# Grafting density and chain overlap from the thickness of a dry brush

I want two numbers for a dry layer of end-grafted polystyrene on silicon nitride: the number of chains per unit area, $\sigma$, and the reduced density $\Sigma=\sigma\pi R_g^2$. Here $R_g$ is the root-mean-square radius of gyration that a chain of the same molar mass has when it is free and ideal. The thickness $h$, the mass density $\rho$ and $R_g$ have to be inferred first.

## Readings and premises

The readings are made up for this exercise and rounded as data are, so what I infer belongs to a model brush and is no measured property of polystyrene. The wave-vector transfer is $q=4\pi\sin\theta/\lambda$, with $\lambda$ the wavelength and $2\theta$ the scattering angle.

| Reading | Value |
|---|---|
| First four X-ray fringe minima of the brush, $q_0,\dots,q_3$ | 1.10, 3.11, 5.27, 7.31 nm⁻¹, each ± 0.04 nm⁻¹ |
| Critical edge of a thick film of the same polymer, $q_c$ | 0.218 ± 0.002 nm⁻¹ |
| Molar mass of the grafted chains, $M$ | 5.0 ± 0.3 kg/mol |
| Molar mass of a reference melt, $M_r$ | 50.0 ± 1.5 kg/mol |
| Single-chain form factor $P$ of that melt at $q_*$ = 0.25 nm⁻¹ | 0.535 ± 0.010 |

The ± values are standard uncertainties $u$, and I write $\varepsilon_X=u_X/X$. I take the errors as independent, treat $q_*$ as error-free and propagate to first order. My model has these premises:

- The brush is a uniform slab with sharp interfaces and the density of the thick film. It contains no solvent, voids or ungrafted chains.
- Each sample has a single chain length. The repeat unit C₈H₈ has $Z$ = 56 electrons and a mass $m_0$ = 104.15 amu.
- Electrons scatter X-rays as free charges, without absorption.
- The nitride is semi-infinite, with an electron density that I assume exceeds the polymer's. The minima lie above its critical edge.
- Free chains are continuous Gaussian chains with the same segment length at both molar masses.

## From thickness to overlap

A substrate area $A$ carries the mass $\rho hA$, and each chain weighs $M/N_A$, with $N_A$ the Avogadro constant. Counting chains gives

$$\sigma=\frac{\rho hN_A}{M}.$$

I draw a disc of radius $R_g$ around each grafting point. The total disc area per substrate area is $\Sigma$, which is therefore the mean number of discs covering a point of the surface. For $\Sigma>1$ the discs must overlap.

In a Gaussian chain of $N$ segments of length $b$, two points separated by a fraction $v$ of the contour have the mean-square distance $Nb^2v$. Over all pairs, $v$ has the probability density $2(1-v)$. Since $R_g^2$ is half the mean-square pair distance,

$$R_g^2=\int_0^1(1-v)\,Nb^2v\,dv=\frac{Nb^2}{6}=kM,$$

where $k$ is independent of $M$ because $N\propto M$. Then

$$\Sigma=\pi N_A\,k\,\rho h .$$

At fixed $h$ and $\rho$ the molar mass has cancelled: doubling $M$ halves the number of discs and doubles the area of each.

## Inverting the readings

**Density.** With electron density $n_e$ and classical electron radius $r_e$, the refractive index obeys $n^2=1-r_e\lambda^2n_e/\pi$. By Snell's law the wave-vector transfer inside the polymer is

$$q'=\frac{4\pi}{\lambda}\sqrt{n^2-\cos^2\theta}=\sqrt{q^2-q_c^2},\qquad q_c^2=16\pi r_en_e .$$

The critical edge thus gives

$$\rho=\frac{m_0}{Z}\,\frac{q_c^2}{16\pi r_e},$$

or 1.036 g/cm³.

**Thickness.** I keep one reflection from each interface and set the transmission factors to one. The electron density steps upward at both interfaces, so the Fresnel amplitudes $r_1$ and $r_2$ are real and have the same sign. The reflectivity is

$$\left|r_1+r_2e^{iq'h}\right|^2=r_1^2+r_2^2+2r_1r_2\cos q'h .$$

I take the listed minima to be those of the fringe factor $\cos q'h$, after removal of the smooth background and envelope. They satisfy $q_j'h=w_j\pi$ with $w_j=2j+1$. Minimising $\sum_j(q_j'-w_j\pi/h)^2$ with respect to $1/h$, and using $\sum_jw_j^2=84$, I get

$$h=\frac{84\pi}{S},\qquad S=\sum_{j=0}^{3}w_jq_j' .$$

The result is $h$ = 3.004 nm. It puts the minima at 1.07, 3.15, 5.23 and 7.32 nm⁻¹, each within one standard uncertainty of its reading.

**Chain size.** A Gaussian pair at contour separation $v$ contributes $e^{-xv}$ to the form factor, where $x=q_*^2kM_r$ for the reference melt. Averaging over pairs gives the Debye function

$$P(x)=2\int_0^1(1-v)e^{-xv}dv=\frac{2\,(e^{-x}-1+x)}{x^2}.$$

The integrand decreases with $x$, so the reading fixes a unique root, $x$ = 2.25. Hence $k=x/(q_*^2M_r)$ = 0.721 nm² mol/kg, and the grafted molar mass corresponds to $R_g$ = 1.90 nm.

Together these give $\sigma$ = 0.375 nm⁻² and $\Sigma$ = 4.25.

## How the errors carry through

The critical edge enters both $\rho$ and $h$, so I expand in the independent readings. From $\delta q_j'=(q_j\,\delta q_j-q_c\,\delta q_c)/q_j'$ and $\delta\ln h=-\delta S/S$,

$$\delta\ln h=-\frac1S\sum_j\frac{w_jq_j}{q_j'}\,\delta q_j+c\,\delta\ln q_c,\qquad c=\frac{q_c^2}{S}\sum_j\frac{w_j}{q_j'} .$$

Here $c$ = 0.0021. With the common uncertainty $u_q$ of the minima, the first term has the variance

$$\varepsilon_f^2=\frac{u_q^2}{S^2}\sum_j\left(\frac{w_jq_j}{q_j'}\right)^2,$$

and $\varepsilon_h^2=\varepsilon_f^2+c^2\varepsilon_{q_c}^2$. Because $\delta\ln\rho=2\,\delta\ln q_c$, the mass per area $\Gamma=\rho h$ has

$$\varepsilon_\Gamma^2=\varepsilon_f^2+(2+c)^2\varepsilon_{q_c}^2 .$$

For the form factor I define the sensitivity

$$s=-\frac{d\ln P}{d\ln x}=2-\frac{2\,(1-e^{-x})}{xP},$$

which is 0.515 at the root. Since $s<1$, the inversion amplifies the relative error of $P$. With $\delta\ln k=-\delta\ln P/s-\delta\ln M_r$, the three derived quantities vary as

$$\delta\ln\sigma=\delta\ln\Gamma-\delta\ln M,$$

$$\delta\ln R_g^2=\delta\ln M-\frac{\delta\ln P}{s}-\delta\ln M_r,$$

$$\delta\ln\Sigma=\delta\ln\Gamma-\frac{\delta\ln P}{s}-\delta\ln M_r .$$

The terms on each right-hand side are independent, so

$$\varepsilon_\sigma^2=\varepsilon_\Gamma^2+\varepsilon_M^2,\qquad \varepsilon_\Sigma^2=\varepsilon_\Gamma^2+\frac{\varepsilon_P^2}{s^2}+\varepsilon_{M_r}^2 .$$

| Source | Contribution to $\varepsilon_\sigma$ (%) | Contribution to $\varepsilon_\Sigma$ (%) |
|---|---|---|
| Fringe minima | 0.42 | 0.42 |
| Critical edge | 1.84 | 1.84 |
| Grafted molar mass | 6.00 | 0 |
| Form factor | 0 | 3.63 |
| Reference molar mass | 0 | 3.00 |
| Sum in quadrature | 6.29 | 5.07 |

The grafted molar mass is the largest source of error in $\sigma$, and the form factor is the largest in $\Sigma$. The fringe positions give the smallest nonzero contribution to both. The logarithms of the two results share the covariance $\varepsilon_\Gamma^2$, so their correlation coefficient is $\varepsilon_\Gamma^2/(\varepsilon_\sigma\varepsilon_\Sigma)$ = 0.11.

The logarithms of $\sigma$ and $R_g^2$ have the covariance $-\varepsilon_M^2$. If I combined their errors as though they were independent, I would obtain the relative variance $\varepsilon_\Sigma^2+2\varepsilon_M^2$ for $\Sigma$. That would overstate its uncertainty as 9.9 % instead of 5.1 %.

The cancellation of $M$ leaves $\Sigma$ dependent on the molar-mass scale through $M_r$. A shared calibration error, which the table excludes by premise, multiplies $M$ and $M_r$ by one factor. It leaves the inferred $R_g$ unchanged and divides both $\sigma$ and $\Sigma$ by that factor.

## Inferred parameters

| Quantity | Value |
|---|---|
| Dry thickness $h$ | 3.004 ± 0.013 nm |
| Density $\rho$ | 1.036 ± 0.019 g/cm³ |
| Ideal radius of gyration $R_g$ | 1.90 ± 0.07 nm |
| Grafting density $\sigma$ | 0.375 ± 0.024 nm⁻² |
| Reduced density $\Sigma$ | 4.25 ± 0.22 |

The grafting distance, defined as $\sigma^{-1/2}$, is 1.63 nm, smaller than $R_g$. The reduced density exceeds 1 by more than ten standard uncertainties, so the ideal coils of this model brush overlap. I can also write $\Sigma=h/h_1$ with $h_1=1/(\pi N_Ak\rho)$ = 0.707 nm. Within the premises, a dry layer of this polymer thicker than $h_1$ has $\Sigma>1$ whatever the molar mass of its chains.

The plot below shows $\sigma$ against $M$ at the inferred $\rho$ and $k$, for layers of thickness $h$ = 3.004 nm and $h_1/2$, together with the line $\sigma=1/(\pi R_g^2)$ on which $\Sigma=1$. All three fall as $1/M$, so they are parallel on the logarithmic axes and no change of molar mass carries a layer of fixed thickness across that line. The thicker layer stays above it by the factor $\Sigma$ = 4.25, and the thinner one stays below it by a factor of 2.

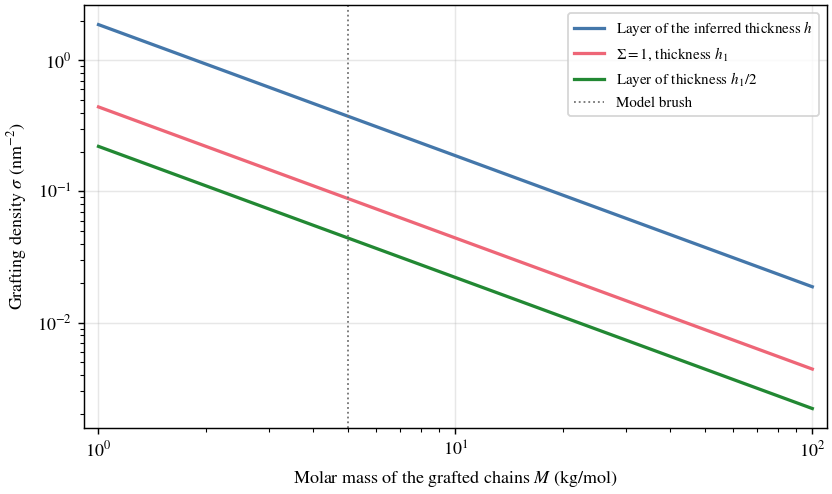

